\section{Lost etching area around a recombining dislocation}

In light-driven electrochemical planarisation of an n-type layer, holes dissolve the surface. A dislocation that captures holes slows the removal around it and leaves a hillock. This page infers the diffusion length $L$ and the capture radius $r_0$ from the shape of such hillocks. It then forecasts how much the mean removal rate falls and compares the forecast with a current measurement that played no part in the inference.

The system is a model gallium arsenide layer on silicon. All readings below were made for this exercise and rounded as data are, so the inferred parameters belong to the model.

\subsection{Premises}

\begin{itemize}
\item Light generates holes uniformly at rate $G$ per area. They diffuse laterally with diffusivity $D$ and disappear from the defect-free layer, by dissolution and background recombination together, with lifetime $\tau$.
\item Local removal rate and local dissolution current are both proportional to the hole density per area $p$.
\item Each dislocation runs perpendicular to the surface. Its core is a disc of radius $r_0$ on which $p=0$.
\item The hole distribution is steady during the etch, and the relief does not alter lateral diffusion.
\end{itemize}

$K_0$ and $K_1$ are modified Bessel functions of the second kind, and $\ln$ is the natural logarithm.

\subsection{From hole density to lost area}

The steady balance outside a core is
\begin{equation}
D\nabla^2 p-\frac{p}{\tau}+G=0 .
\end{equation}
Far from the core $p=G\tau$. Define the fractional deficit $w=1-p/(G\tau)$ and the length $L=\sqrt{D\tau}$. Then
\begin{equation}
L^2\nabla^2 w=w,\qquad w(r_0)=1,\qquad w(\infty)=0,
\end{equation}
and the radially symmetric solution is
\begin{equation}
w(r)=\frac{K_0(r/L)}{K_0(r_0/L)}\quad (r\ge r_0),\qquad w=1\quad (r<r_0).
\end{equation}

The lost area $A$ is the area of completely unetched surface that would cost the same removed volume, so $A$ is the integral of $w$ over the plane. The disc contributes $\pi r_0^2$. Outside it, $w=L^2\nabla^2 w$, and the divergence theorem turns the integral into a flux through the core edge:
\begin{equation}
\int_{r>r_0} w\,d^2r=-2\pi r_0L^2\,w'(r_0^+)=2\pi r_0L\,\frac{K_1(r_0/L)}{K_0(r_0/L)} ,
\end{equation}
where $K_0'=-K_1$ was used. Hence
\begin{equation}
A=\pi r_0^2+2\pi r_0L\,\frac{K_1(r_0/L)}{K_0(r_0/L)} .
\end{equation}

\subsection{From one dislocation to a density}

Let $N$ dislocations per area sit at independent, uniformly random positions on a large surface. Let $u$ be the true deficit, equal to 1 on every disc, and let $S=\sum_i w_i$ be the sum of single-core deficits. Outside the discs both obey the linear equation for $w$, and on the discs $S\ge 1=u$. The maximum principle gives $u\le S$ everywhere.

The excess $S-u$ can be bounded too. Let $M_i$ be the largest value that $\sum_{j\ne i}w_j$ takes on disc $i$. On that disc $S-u\le M_i$ and $w_i=1$, so the maximum principle gives $S-u\le\sum_i M_iw_i$ everywhere. A neighbour whose centre is a distance $R$ away contributes at most 1 to $M_i$ if $R\le 2r_0$, and at most $w(R-r_0)$ otherwise. The average of $M_i$ over the neighbours' positions is therefore at most $NA'$, with
\begin{equation}
A'=4\pi r_0^2+2\pi\int_{2r_0}^{\infty}w(R-r_0)\,R\,dR .
\end{equation}
Each $w_i$ integrates to $A$. The fractional fall $f$ of the mean removal rate thus obeys
\begin{equation}
NA\,(1-NA')\le f\le NA .
\end{equation}
To first order in the density, $f=NA$.

\subsection{The problem}

The layer was etched until a depth $H$ had been removed far from any dislocation. The height $z$ of a hillock above this far surface was read at two distances from its centre, $\rho_1=$ 250 nm and $\rho_2=$ 750 nm, and averaged over hillocks treated as isolated. The distances are taken as free of error. Errors are standard errors, include rounding and are independent.

\begin{center}
\begin{tabular}{lll}
Reading & Value & Error \\
\hline
height $z_1$ at $\rho_1$ & 5.56 nm & 0.03 nm \\
height $z_2$ at $\rho_2$ & 1.27 nm & 0.03 nm \\
far removal depth $H$ & 20.0 nm & 0.1 nm \\
mean current / dislocation-free current & 0.9545 & 0.0020 \\
\end{tabular}
\end{center}

A separate count found $n=$ 1000 dislocations in a square of side 0.01 cm, which gives $N=$ 1.0 × 10⁷ cm$^{-2}$. For independent positions the count has a Poisson distribution, so the relative error of $N$ is estimated as $1/\sqrt n$.

Find $L$, $r_0$ and $A$ with their errors from the first three readings. Then test $f=NA$ against the current.

\subsection{Inversion}

Removal is proportional to $p$, so the height is $z(r)=H\,w(r)$. In the ratio of the two heights, $H$ and $r_0$ cancel:
\begin{equation}
\frac{z_1}{z_2}=\frac{K_0(\rho_1/L)}{K_0(\rho_2/L)} .
\end{equation}
To see that this fixes $L$, define
\begin{equation}
m(y)=-\frac{d\ln K_0(y)}{d\ln y}=\frac{yK_1(y)}{K_0(y)} .
\end{equation}
The identities $K_0'=-K_1$ and $(yK_1)'=-yK_0$ give
\begin{equation}
\frac{dm}{d\ln y}=m^2-y^2 .
\end{equation}
This is positive because $K_1>K_0$, as follows from $K_\nu(y)=\int_0^\infty e^{-y\cosh t}\cosh(\nu t)\,dt$. So $m$ increases with $y$. For $\rho_2>\rho_1$ the height ratio then falls steadily as $L$ grows, from infinity at $L\to0$ to 1 at $L\to\infty$. Every measured ratio above 1 has one solution. Here it is $L=$ 494 nm.

The absolute height now gives $r_0$:
\begin{equation}
K_0(r_0/L)=\frac{H}{z_1}\,K_0(\rho_1/L) .
\end{equation}
Since $K_0$ falls steadily from infinity to zero, this solution is also unique: $r_0=$ 20.7 nm. Inserting both parameters in the area formula gives $A=$ 0.466 $\mu$m$^2$, which is 350 times the area of the core disc.

The inversion turns the two height readings into a full hillock profile $z(r)=H\,w(r)$, plotted here for $H=$ 20.0 nm with the inferred $L$ and $r_0$. The curve passes through both readings, as it must, and falls steeply just outside the narrow core. Its tail reaches far beyond the core edge: at $r=L$ the height is still 2.6 nm.

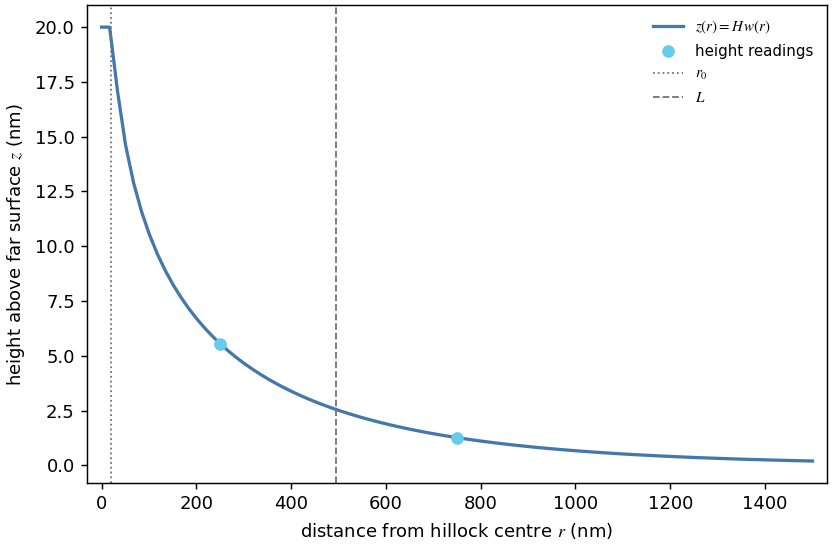

\subsection{How the errors carry through}

Write $x=r_0/L$, $m_0=m(x)$, $m_1=m(\rho_1/L)$, $m_2=m(\rho_2/L)$ and $d=m_2-m_1$. Let $\varepsilon_1$, $\varepsilon_2$ and $\eta$ be small relative changes of $z_1$, $z_2$ and $H$. Differentiating the logarithm of the ratio equation gives $\varepsilon_1-\varepsilon_2=(m_1-m_2)\,\delta\ln L$, hence
\begin{equation}
\delta\ln L=\frac{\varepsilon_2-\varepsilon_1}{d} .
\end{equation}
The equation for $r_0$ gives $-m_0\,\delta\ln x=\eta-\varepsilon_1+m_1\,\delta\ln L$. With $\ln r_0=\ln x+\ln L$ this becomes
\begin{equation}
\delta\ln r_0=\frac{1}{d}\left(\frac{m_2}{m_0}-1\right)\varepsilon_1
-\frac{1}{d}\left(\frac{m_1}{m_0}-1\right)\varepsilon_2-\frac{\eta}{m_0} .
\end{equation}

For the area, write $A=\pi L^2\,[x^2+2m(x)]$. The derivative of $m$ found above cancels the $x^2$ terms and leaves
\begin{equation}
\delta\ln A=2\,\delta\ln L+\beta m_0\,\delta\ln x,\qquad
\beta=\frac{2m_0}{x^2+2m_0} .
\end{equation}
Here $\beta$ is the share of $A$ that lies outside the core. Substitution of $\delta\ln L$ and $\delta\ln x$ yields
\begin{equation}
\delta\ln A=\frac{\beta m_2-2}{d}\,\varepsilon_1+\frac{2-\beta m_1}{d}\,\varepsilon_2-\beta\,\eta .
\end{equation}

The coefficients at the inferred parameters are:

\begin{center}
\begin{tabular}{llll}
 & per $\varepsilon_1$ & per $\varepsilon_2$ & per $\eta$ \\
\hline
$\delta\ln L$ & -0.94 & 0.94 & 0 \\
$\delta\ln r_0$ & 5.17 & -1.86 & -3.30 \\
$\delta\ln A$ & -0.04 & 1.04 & -1.00 \\
\end{tabular}
\end{center}

For independent readings, each coefficient is multiplied by the relative error of its reading, and the products add in squares. To first order in the errors,

\begin{itemize}
\item $L=$ 494 $\pm$ 11 nm,
\item $r_0=$ 20.7 $\pm$ 1.1 nm,
\item $A=$ 0.466 $\pm$ 0.012 $\mu$m$^2$.
\end{itemize}

The errors of $L$ and $r_0$ are not independent. Because $m_0<m_1<m_2$, each height reading pushes $L$ and $r_0$ in opposite directions, as the signs in the table show. Treating the two parameters as independent would give $A$ an error of 0.020 $\mu$m$^2$, which is too large. The error of $A$ must therefore be carried from the readings, or from $L$ and $r_0$ with their covariance.

The last row of the table also shows which reading matters for the area. The coefficient of $z_1$ is less than a tenth of that of $z_2$ in size: a change in the near height shifts $L$ and $r_0$ so that their effects on $A$ largely cancel.

\subsection{Test against the mean current}

The forecast $f=NA$ is 4.66\%. Its relative variance is the sum of those of $A$ and $N$:
\begin{equation}
\left(\frac{\sigma_f}{f}\right)^2=\left(\frac{\sigma_A}{A}\right)^2+\frac1n ,
\end{equation}
which gives $\sigma_f=$ 0.19 percentage points.

Current is proportional to removal rate, so the measured loss is one minus the current ratio: 4.55\%, with an error of 0.20 percentage points. The difference between forecast and measurement is smaller than their combined standard error. The readings are thus consistent with the dilute formula.

The bounds on $f$ show what overlapping deficits can change. At the inferred parameters they confine the position-averaged loss to between 4.43\% and 4.66\%, and the measured value lies in this interval.

The upper bound also gives a design rule for the layer. Since $f\le NA$, a mean loss of at most 1\% is guaranteed, at the central value of $A$, if the density does not exceed $N=$ 2.1 × 10⁶ cm$^{-2}$.